**Finding the stress in a germanium film from two shear waves**

Dear colleague,

Two shear waves in your strained germanium film, with propagation and polarisation directions interchanged, differ in speed by an amount that the film stress fixes. Here is the calculation as a worked problem.

## Problem

A (001) Ge film lies on a thick Si substrate. The axes $x,y$ are cubic axes in the film plane, and $z$ is the film normal. The film is assumed free of stress at the growth temperature $T_g=$ 873 K. On cooling to $T_0=$ 293 K its in-plane length follows that of the substrate, while its top surface stays free.

| Compiled value | Ge | Si | Source |
|---|---|---|---|
| linear expansion $\alpha$ at 293 K (ppm/K) | 5.7 | 2.6 | Kaye and Laby Online |
| $C_{11}$ (GPa) | 129 | | Råsander 2015 |
| $C_{12}$ (GPa) | 48 | | Råsander 2015 |
| $C_{44}$ (GPa) | 67 | | Råsander 2015 |

In this model both $\alpha$ are assumed constant between $T_0$ and $T_g$, and the same elastic constants serve for static loading and for sound at $T_0$. The wavelengths are taken short enough to treat the film as an unbounded uniform medium, yet long compared with the lattice constant.

Let $v_{xz}$ be the speed of the shear wave that travels along $x$ and is polarised along $z$, and $v_{zx}$ that of the wave with these directions interchanged.

1. Find the in-plane stress $S$, counted positive in tension.
2. Find $v_{xz}/v_{zx}-1$ to first order in the strain.
3. You measure the ratio $v_{xz}/v_{zx}$ with an uncertainty of 0.01 %. What uncertainty in $S$ follows?
4. How are the two speeds related to the Birch coefficients, and what changes under hydrostatic pressure?

## Solution

### 1. The film stress

Relative to free Ge at $T_0$, the in-plane strain is, to first order in the thermal strains,

$$\varepsilon=(\alpha_{\rm Ge}-\alpha_{\rm Si})(T_g-T_0).$$

With the data, $\varepsilon=$ 0.180 %. The free surface requires $\sigma_{zz}=C_{11}\varepsilon_{zz}+2C_{12}\varepsilon=0$, so $\varepsilon_{zz}=-2C_{12}\varepsilon/C_{11}$. The in-plane stress is then

$$S=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_{zz}=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)\varepsilon .$$

The bracket is 141 GPa, which gives $S=$ 0.254 GPa. The film is in tension.

### 2. Sound on top of the stress

Take the stressed film as the reference state, with density $\rho$ and uniform Cauchy stress $\sigma_{ij}$. Let $u_i$ be the small further displacement and $u_{i,j}=\partial u_i/\partial x_j$. Repeated indices are summed. The Lagrangian strain is

$$E_{ij}=\tfrac12(u_{i,j}+u_{j,i}+u_{k,i}u_{k,j}),$$

and the energy per reference volume, with the sublattices relaxed, is

$$W=W_0+\sigma_{ij}E_{ij}+\tfrac12C_{ijkl}E_{ij}E_{kl}+\dots$$

Here $C_{ijkl}$ is the second derivative with respect to $E$ in the stressed state. The quadratic part of $E$ multiplies the stress, so the second-order energy is

$$W_2=\tfrac12A_{ijkl}\,u_{i,j}u_{k,l},\qquad A_{ijkl}=C_{ijkl}+\sigma_{jl}\delta_{ik}.$$

The term linear in $u_{i,j}$ exerts no force in the interior, because $\sigma_{ij}$ is uniform. The equation of motion is therefore $\rho\ddot u_i=A_{ijkl}u_{k,jl}$. A plane wave with direction $\mathbf n$, polarisation $\mathbf e$ and speed $v$ obeys

$$\rho v^2e_i=C_{ijkl}n_jn_le_k+(\sigma_{jl}n_jn_l)e_i .$$

In your film $\sigma_{xx}=\sigma_{yy}=S$ and the other components vanish. The strained crystal is tetragonal about $z$, so both shear waves are pure modes. With $G=C_{xzxz}=C_{zxzx}$,

$$\rho v_{xz}^2=G+S,\qquad \rho v_{zx}^2=G .$$

Subtraction gives $\rho(v_{xz}^2-v_{zx}^2)=S$, from which $G$ has dropped out. Division removes the density:

$$\frac{v_{xz}}{v_{zx}}=\sqrt{1+\frac SG}.$$

The strain shifts $G$ away from the unstressed $C_{44}$ by a term of order $\varepsilon$. Since $S$ is itself of order $\varepsilon$, this shift enters the ratio at order $\varepsilon^2$. To first order no third-order elastic constants are needed:

$$\frac{v_{xz}}{v_{zx}}-1=\frac{S}{2C_{44}}=\frac{0.254\ \text{GPa}}{2\times 67\ \text{GPa}} .$$

The result is 0.190 %. The wave travelling in the film plane is the faster one.

### 3. From your reading to the stress

Solved for the stress, the first-order formula reads $S=2C_{44}(v_{xz}/v_{zx}-1)$. An uncertainty $\delta r$ in the ratio thus gives

$$\delta S=2C_{44}\,\delta r .$$

For your 0.01 % this is 0.0134 GPa, or 5.28 % of the calculated stress.

### 4. Birch coefficients and pressure

Birch coefficients describe the change of Cauchy stress under a further strain without rotation. With $F_{ij}=\delta_{ij}+u_{i,j}$, the Cauchy stress is

$$\tau_{ij}=\frac{1}{\det F}F_{ik}F_{jl}\frac{\partial W}{\partial E_{kl}} .$$

For symmetric $u_{i,j}=e_{ij}$, its first-order change is $B_{ijkl}e_{kl}$ with

$$B_{ijkl}=C_{ijkl}+\tfrac12(\delta_{ik}\sigma_{jl}+\delta_{il}\sigma_{jk}+\delta_{jk}\sigma_{il}+\delta_{jl}\sigma_{ik})-\sigma_{ij}\delta_{kl}.$$

For your film $B_{xzxz}=G+S/2$, and hence

$$\rho v_{xz}^2=B_{xzxz}+\frac S2,\qquad \rho v_{zx}^2=B_{xzxz}-\frac S2 .$$

The Birch coefficient is the mean of the two values of $\rho v^2$. Inserting it into the stress-free formula for both waves would lose the splitting. Each value lies 0.127 GPa from the mean.

The lines for the two shear waves cross at zero stress, so the wave that is faster in tension is the slower one in compression. Plotted against the in-plane stress are both values of $\rho v^2$ and the Birch coefficient, each less the $G$ of the same stressed state, with the calculated film stress of 0.254 GPa marked. The Birch coefficient stays midway between the two waves.

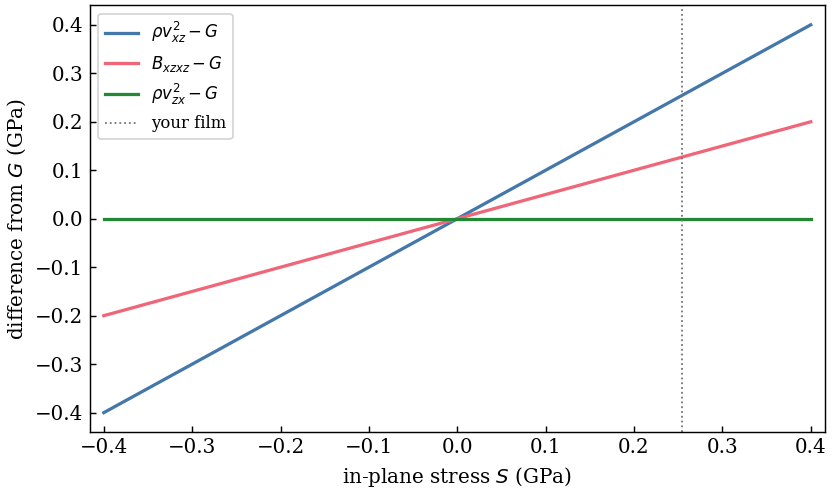

Now replace the biaxial stress by a pressure $P$ on a cubic crystal, $\sigma_{ij}=-P\delta_{ij}$. The general expression reduces to

$$B_{11}=C_{11}-P,\qquad B_{12}=C_{12}+P,\qquad B_{44}=C_{44}-P,$$

with each $C$ taken at pressure $P$. The wave equation contains the matrix $C_{ijkl}n_jn_l-P\delta_{ik}$. Its elements are

$$B_{11}n_x^2+B_{44}(n_y^2+n_z^2)\quad\text{and}\quad (B_{12}+B_{44})n_xn_y,$$

together with their cyclic counterparts. These are the stress-free formulas with $B$ in place of $C$, so under pressure the interchanged shear waves have equal speeds.

One further relation follows for a static cubic lattice with central pair forces in which every atom is a centre of inversion. A homogeneous strain then causes no internal displacement, and it changes the squared length of a bond $\mathbf r$ by $2r_ir_jE_{ij}$. Each bond contributes to $C_{ijkl}$ in proportion to $r_ir_jr_kr_l$, which is symmetric in all four indices. Hence $C_{12}=C_{44}$, and

$$B_{12}-B_{44}=2P .$$

At $P=0$ this difference should vanish, whereas the compiled Ge constants give −19 GPa. At least one of the premises therefore fails for Ge. The stress formula for your film assumes neither central pair forces nor inversion centres at the atoms: it needs the two speeds and $C_{44}$.